# Solution key: when a diffraction order crosses the pupil edge

## Question

A uniform disc source of radius $\sigma$ illuminates a mask. If no diffraction order crosses the pupil edge as the source point moves over the disc, the image is

$$I(x)=I_0(x)+\frac{\sigma^2}{8}\,L(x)+O(\sigma^4),$$

where $I_0$ is the image from the axial source point and $L$ is the Laplacian, in normalised source coordinates, of the single-source-point image, taken at the axis.

A grating of equal lines and spaces with image-side pitch $p=$ 500 nm is exposed with a KrF laser at $\lambda=$ 248 nm, with numerical aperture NA = 0.6, $\sigma=$ 0.2 and defocus $z=$ 300 nm.

1. Show where the edge condition enters the derivation, and test it for this grating.
2. Drop the condition and derive the first correction.
3. Evaluate the correction at the centres of a space and of a line.

**Conventions.** Imaging is scalar, the mask is thin, and its diffraction amplitudes do not depend on the illumination direction. The image lies in a medium of index 1. Source and pupil coordinates are transverse direction cosines on the image side divided by NA, so the pupil is the unit disc. Defocus is paraxial and multiplies the pupil function by $e^{ib|\boldsymbol\rho|^2}$ with $b=\pi\,\mathrm{NA}^2z/\lambda$. The pupil has no other aberration. Intensity is measured in units of the clear-field value, and $x=0$ is the centre of a space.

## Part 1: where the condition enters (6 marks)

**The average over the source.** Source points are mutually incoherent, so their images add in intensity:

$$I(x)=\frac{1}{\pi\sigma^2}\int_{|\mathbf s|\le\sigma} I(x;\mathbf s)\,d^2s .$$

Expand $I(x;\mathbf s)$ about $\mathbf s=0$. Odd terms vanish by the symmetry of the disc, as does the mean of $s_xs_y$. The means of $s_x^2$ and $s_y^2$ are both $\sigma^2/4$. The second-order term is therefore $\tfrac12\cdot\tfrac{\sigma^2}{4}L=\tfrac{\sigma^2}{8}L$.

This step replaces $I(x;\mathbf s)$ by its Taylor series at the axis over the whole disc. An order $n$ enters the image through the pupil step function at $n g\hat{\mathbf x}+\mathbf s$, with

$$g=\frac{\lambda}{p\,\mathrm{NA}} .$$

If the order is inside the pupil at $\mathbf s=0$, its step function equals 1 there and all its derivatives vanish. The series then treats the order as transmitted for every $\mathbf s$. That is correct over the disc if the order stays inside, and this is the point at which the edge condition is used.

**The orders of this grating.** The amplitudes are $a_0=\tfrac12$ and $a_{\pm1}=1/\pi$, and the other even orders vanish. Here $g=$ 0.827. The third orders stay at least $3g-\sigma=$ 2.28 from the pupil centre, so they are blocked for every source point, and higher odd orders lie farther out. The zero order stays inside because $\sigma<1$. Three beams remain.

The first orders stay inside for every source point if $g+\sigma\le1$, that is, if

$$p\ge\frac{\lambda}{\mathrm{NA}(1-\sigma)} .$$

The right-hand side is 517 nm, which exceeds the given pitch. The condition fails, with an overshoot

$$\delta=g+\sigma-1$$

equal to 0.0267.

**The smooth three-beam image.** Write $\theta=2\pi x/p$, $\psi=bg^2$ and $\kappa=2bg$. Relative to the zero order, the orders $\pm1$ carry the defocus phase $b(g^2\pm2gs_x)=\psi\pm\kappa s_x$. With $u=\theta+\kappa s_x$, the image with all three beams transmitted is

$$I_3=\left|a_0+2a_1e^{i\psi}\cos u\right|^2=a_0^2+2a_1^2+4a_0a_1\cos\psi\cos u+2a_1^2\cos2u .$$

Setting $s_x=0$ gives $I_0$. Differentiating twice gives

$$L=-\kappa^2\left[4a_0a_1\cos\psi\cos\theta+8a_1^2\cos2\theta\right].$$

In this setting $b=$ 1.37, $\psi=$ 0.935 and $\kappa=$ 2.26.

## Part 2: the correction when the condition is dropped (9 marks)

**Intensity lost at one source point.** Order $+1$ is blocked in the part of the source disc where $|g\hat{\mathbf x}+\mathbf s|>1$. This is a thin cap near $\mathbf s=\sigma\hat{\mathbf x}$. Two beams remain there, with intensity

$$I_2=\left|a_0+a_1e^{i(\psi-u)}\right|^2=a_0^2+a_1^2+2a_0a_1\cos(u-\psi).$$

Since $2\cos\psi\cos u=\cos(u+\psi)+\cos(u-\psi)$, the loss is

$$I_3-I_2=a_1^2+2a_1^2\cos2u+2a_0a_1\cos(u+\psi).$$

Order $-1$ is blocked in the mirror-image cap near $\mathbf s=-\sigma\hat{\mathbf x}$. Its loss has the same form with $\psi\to-\psi$ in the last cosine. The caps do not overlap, because $g^2+\sigma^2<1$ places them on opposite sides of $s_x=0$. Adding the losses at $s_x=t$ and $s_x=-t$ gives

$$G(x,t)=2a_1^2+4a_1^2\cos2\theta\cos2\kappa t+4a_0a_1\cos\theta\cos(\psi+\kappa t).$$

**Area of one cap.** Near $s_y=0$ the two boundaries are

$$s_x=\sigma-\frac{s_y^2}{2\sigma}\quad\text{(source)},\qquad s_x=1-g-\frac{s_y^2}{2}\quad\text{(pupil)},$$

up to terms in $s_y^4$. The width of the cap is their difference,

$$w(s_y)=\delta-\frac{s_y^2}{2}\,\frac{1-\sigma}{\sigma},$$

which vanishes at $s_y=\pm y_m$ with $y_m=\sqrt{2\delta\sigma/(1-\sigma)}$. The area under this parabola is $\tfrac43\delta y_m$. Dividing by $\pi\sigma^2$ gives the fraction of the source lost to one first order:

$$f=\frac{4\sqrt2}{3\pi}\,\frac{(\delta/\sigma)^{3/2}}{\sqrt{1-\sigma}} .$$

**Result.** Within the cap $s_x=\sigma+O(\delta)$, so to leading order $G$ may be taken at $t=\sigma$. For $\delta>0$,

$$\boxed{I(x)=I_0(x)+\frac{\sigma^2}{8}L(x)-f\,G(x,\sigma)+\dots}$$

At fixed $\sigma$ the next contribution from the edge is of order $\delta^{5/2}$. The next smooth term is $\tfrac{\sigma^4}{192}\,\partial^4I_3/\partial s_x^4$ at the axis, because $I_3$ depends on $s_x$ alone and the mean of $s_x^4$ over the disc is $\sigma^4/8$.

**Order of the correction.** The lost fraction $f$ depends on $\sigma$ and $\delta$ through the ratio $\delta/\sigma$ and the factor $1/\sqrt{1-\sigma}$. If this ratio is held fixed while $\sigma\to0$, $f$ tends to a non-zero limit, whereas the quadratic term tends to zero. A crossing order thus changes the image at zeroth order in $\sigma$. If instead the pitch is held fixed with $g<1$, reducing $\sigma$ to $1-g$ brings $\delta$ to zero. The edge term then vanishes and the original result is restored. For this grating that value of $\sigma$ is 0.173.

## Part 3: size of the correction (5 marks)

**Lost source fraction.** The leading formula gives $f=$ 3.27 % for each first order. To check it without expanding in $\delta$, locate the corners of the cap from $|\mathbf s|=\sigma$ and $|g\hat{\mathbf x}+\mathbf s|=1$:

$$s_x=x_c=\frac{1-g^2-\sigma^2}{2g}.$$

The cap is the segment of the source disc beyond this chord minus the segment of the displaced pupil disc beyond it. The full edge contribution is therefore

$$\Delta I=-\frac{2}{\pi\sigma^2}\left[\int_{x_c}^{\sigma}\!\sqrt{\sigma^2-t^2}\,G(x,t)\,dt-\int_{x_c}^{1-g}\!\sqrt{1-(g+t)^2}\,G(x,t)\,dt\right].$$

Replacing $G$ by 1 in $-\Delta I$ gives the full lost fraction, 3.17 %.

**Image values.** At the space centre $\theta=0$, and at the line centre $\theta=\pi$. The last row averages the three-beam image over the disc and adds the full $\Delta I$, without expansion in $\sigma$ or $\delta$.

| Contribution | Space centre | Line centre |
|---|---:|---:|
| $I_0$ | 1.0334 | 0.2772 |
| Quadratic term $\sigma^2L/8$ | -0.0304 | -0.0111 |
| Edge term $-fG(x,\sigma)$ | -0.0186 | -0.0110 |
| Sum of these three | 0.9843 | 0.2551 |
| Quartic term, not in the sum | 0.0008 | 0.0006 |
| Source average without expansion | 0.9842 | 0.2561 |

The edge term has the same sign as the quadratic term at both points. Its size is 61.2 % of the quadratic term at the space centre and 99.5 % at the line centre. It exceeds the quartic term in magnitude at both points.

Relative to $I_0$, the edge term lowers the intensity by 1.80 % at the space centre and by 3.97 % at the line centre. Including it brings the expansion closer to the unexpanded source average at both points.

The source radius $\sigma$ is varied in the plot of the line-centre intensity, with $p=$ 500 nm, $\lambda=$ 248 nm, NA = 0.6 and $z=$ 300 nm held fixed. Up to $\sigma=1-g$ the quadratic expansion follows the source average closely. Beyond it the average falls away from that expansion, and the edge term accounts for most of the drop.

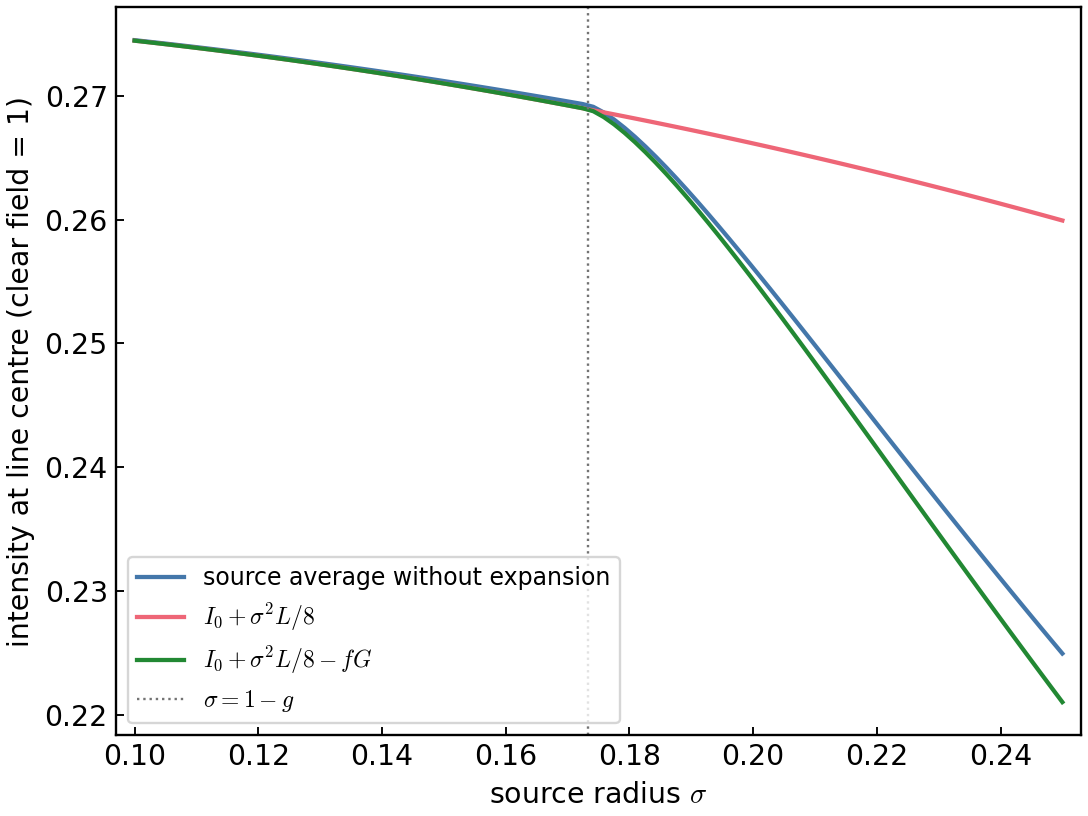

**Answer.** The edge condition fails for this grating. The first correction is $-fG(x,\sigma)$, equal to -0.0186 at the space centre and -0.0110 at the line centre, in units of the clear-field intensity.